# Spin–orbit and cubic splitting of the Au 5d levels at Γ

## Readings

Photoemission from gold (fcc) gives three d levels at Γ. The binding energies $B$ below were made for this exercise and rounded as data are.

| Level | $B$ (eV) | Energy |
|---|---|---|
| deepest | 5.94 | $E_1=-B_1$ |
| middle | 4.68 | $E_2=-B_2$ |
| shallowest | 3.71 | $E_3=-B_3$ |

Energies $E$ are counted from the Fermi level. Each reading has an independent standard error $\sigma=$ 0.04 eV, rounding included.

**Problem.** Find the spin–orbit parameter $\xi$, the cubic splitting $\Delta=E_e-E_t$ and the $t_{2g}$ energy $E_t$, each with its standard error. Decide also which level is the twofold one.

## Model

The premises are:

- The peaks are eigenvalues of a one-electron Hamiltonian in the space of five orthonormal d orbitals times two spin states.
- Without spin–orbit coupling, cubic symmetry gives $t_{2g}$ ($yz,zx,xy$) at $E_t$ and $e_g$ ($x^2-y^2$, $3z^2-r^2$) at $E_e$.
- The coupling is $\xi\,\mathbf L\cdot\mathbf S$, with $\mathbf L$ and $\mathbf S$ in units of $\hbar$ and one $\xi$ for all d orbitals.
- $\xi>0$. It is the radial average of $(\hbar^2/2m^2c^2)\,r^{-1}dV/dr$, with a potential energy $V$ that rises outward.

**Within $t_{2g}$.** From $L_z=-i(x\partial_y-y\partial_x)$,

$$L_z\,yz=-i\,zx,\qquad L_z\,zx=+i\,yz,$$

whereas for p functions $L_z\,x=+i\,y$ and $L_z\,y=-i\,x$. The function $xy$ goes to $x^2-y^2$, outside $t_{2g}$, just as $L_z\,z=0$. With $yz,zx,xy\to x,y,z$, the projected $L_z$ is therefore minus that of $l=1$. Cyclic permutation of the axes gives the same for $L_x$ and $L_y$.

For $l=1$, $\mathbf l\cdot\mathbf s$ equals $1/2$ on four states and $-1$ on two. The sign reversal puts the fourfold $\Gamma_8^+$ at $E_t-\xi/2$ and the twofold $\Gamma_7^+$ at $E_t+\xi$.

**Within $e_g$.** $L_z$ takes $x^2-y^2$ into $xy$ and annihilates $3z^2-r^2$. It has no matrix element inside $e_g$, and by permutation neither do $L_x$ and $L_y$. The $e_g$ level is unsplit in first order and forms one fourfold $\Gamma_8^+$.

**Between them.** By symmetry the $e_g$ quartet couples to the $t_{2g}$ quartet alone, through a single constant. Its square follows from the spin-½ identity

$$(\mathbf L\cdot\mathbf S)^2=\tfrac14\mathbf L^2-\tfrac12\,\mathbf L\cdot\mathbf S .$$

In an $e_g$ state the last term averages to zero and the first gives $6/4$. The coupling is $\sqrt{3/2}\,\xi$ with a suitable choice of phase, so

$$H_8=\begin{pmatrix}E_t-\xi/2&\sqrt{3/2}\,\xi\\ \sqrt{3/2}\,\xi&E_t+\Delta\end{pmatrix},\qquad E_7=E_t+\xi .$$

## Inversion

Let $E_-<E_+$ be the eigenvalues of $H_8$, and define

$$u=E_7-E_-,\qquad v=E_+-E_7 .$$

The trace of $H_8$ gives the difference of these gaps. The determinant of $E_7-H_8$, which equals $-uv$, gives their product:

$$v-u=\Delta-\tfrac52\xi,\qquad uv=\tfrac32\,\xi\Delta .$$

Hence

$$Q^2\equiv\left(\Delta+\tfrac52\xi\right)^2=(v-u)^2+10\,\xi\Delta=u^2+v^2+\tfrac{14}{3}uv .$$

**Which level is twofold?** Real parameters require $Q^2\ge0$. Each possible place of $\Gamma_7^+$ can be tried:

| $\Gamma_7^+$ is | $u$ | $v$ | $Q^2$ (eV²) |
|---|---|---|---|
| deepest | $E_1-E_2$ | $E_3-E_1$ | −6.55 |
| middle | $E_2-E_1$ | $E_3-E_2$ | 8.23 |
| shallowest | $E_3-E_1$ | $E_2-E_3$ | −4.18 |

At the stated readings, the middle level alone gives real parameters. It is $\Gamma_7^+$, with $u=$ 1.26 eV and $v=$ 0.97 eV.

Since $uv>0$, $\xi$ and $\Delta$ have the same sign. The premise $\xi>0$ makes both positive and selects $Q>0$:

$$\xi=\frac{u-v+Q}{5},\qquad \Delta=\frac{v-u+Q}{2},\qquad E_t=E_2-\xi .$$

The readings give $Q=$ 2.87 eV, $\xi=$ 0.632 eV, $\Delta=$ 1.29 eV and $E_t=$ −5.31 eV.

**A tempting shortcut.** Ignoring the coupling to $e_g$ would give $u=3\xi/2$, and so an estimate $2u/3=$ 0.840 eV. The product relation shows that this estimate equals $\xi\Delta/v$. It is too large by the factor $\Delta/v=$ 1.33, because the coupling pushes the lower $\Gamma_8^+$ down and widens $u$.

The gap $u=E_7-E_-$ is plotted against $\xi$ with and without the coupling to $e_g$, at fixed $\Delta=$ 1.29 eV. With the coupling, the curve reaches the gap given by the readings, 1.26 eV, at $\xi=$ 0.632 eV; the straight line of the shortcut reaches it only at 0.840 eV.

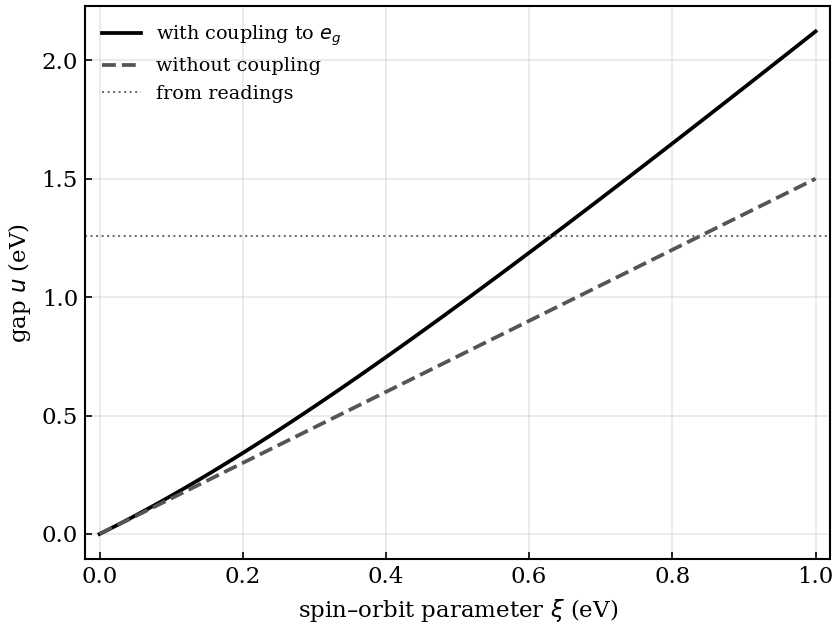

## How the errors carry through

To first order in the errors, the derivatives of $Q$ are

$$Q_u=\frac{u+\frac73v}{Q},\qquad Q_v=\frac{v+\frac73u}{Q},$$

where a subscript $u$ or $v$ denotes a partial derivative. Therefore

$$\xi_u=\frac{1+Q_u}{5},\quad \xi_v=\frac{Q_v-1}{5},\quad \Delta_u=\frac{Q_u-1}{2},\quad \Delta_v=\frac{Q_v+1}{2}.$$

| Parameter | derivative in $u$ | derivative in $v$ |
|---|---|---|
| $\xi$ | 0.446 | 0.0726 |
| $\Delta$ | 0.114 | 1.18 |

The lower gap thus has the greater weight in $\xi$, and the upper gap in $\Delta$.

The gaps share the middle reading, so their errors are not independent. Write $\delta_i$ for the error of $E_i$. Then $\delta u=\delta_2-\delta_1$ and $\delta v=\delta_3-\delta_2$, and for $f=\xi$ or $\Delta$

$$\delta f=-f_u\,\delta_1+(f_u-f_v)\,\delta_2+f_v\,\delta_3,$$

$$\sigma_f^2=\sigma^2\left[f_u^2+(f_u-f_v)^2+f_v^2\right].$$

For the $t_{2g}$ energy, $\delta E_t=\delta_2-\delta\xi$ gives

$$\sigma_{E_t}^2=\sigma^2\left[\xi_u^2+(1-\xi_u+\xi_v)^2+\xi_v^2\right].$$

The covariance of the two splittings is

$$\mathrm{cov}(\xi,\Delta)=\sigma^2\left[\xi_u\Delta_u+(\xi_u-\xi_v)(\Delta_u-\Delta_v)+\xi_v\Delta_v\right],$$

which corresponds to a correlation coefficient of −0.28. Its negative sign comes from the shared middle reading: raising $E_2$ raises $\xi$ and lowers $\Delta$.

An additional error common to all three energies, such as a misplaced Fermi level, leaves $u$ and $v$ unchanged. It shifts $E_t$ by its full amount and leaves $\xi$ and $\Delta$ as they are.

## Answer

| Parameter | Value (eV) | Standard error (eV) |
|---|---|---|
| $\xi$ | 0.632 | 0.023 |
| $\Delta$ | 1.290 | 0.064 |
| $E_t$ | -5.312 | 0.031 |

## Consequence for the second moment

The variance of the ten levels at Γ about their mean, with each state counted once, is

$$\mu_2=\tfrac{6}{25}\Delta^2+\tfrac32\xi^2 .$$

The cubic term is 0.399 eV² and the spin–orbit term 0.599 eV², so the latter is the larger part of the variance at Γ.

The spin–orbit term carries over to the whole d band if the model at every $\mathbf k$ is a spin-independent $5\times5$ Hamiltonian $h(\mathbf k)$ plus the same $\xi\,\mathbf L\cdot\mathbf S$. The spin trace of $\mathbf S$ vanishes, so the band centre stays fixed and the cross term between $h(\mathbf k)$ and $\mathbf L\cdot\mathbf S$ drops out. What remains is

$$\frac{\xi^2}{10}\,\mathrm{Tr}\,(\mathbf L\cdot\mathbf S)^2=\tfrac32\xi^2 .$$

The second moment per state therefore grows by 0.599 eV², with a standard error $3\xi\sigma_\xi=$ 0.044 eV².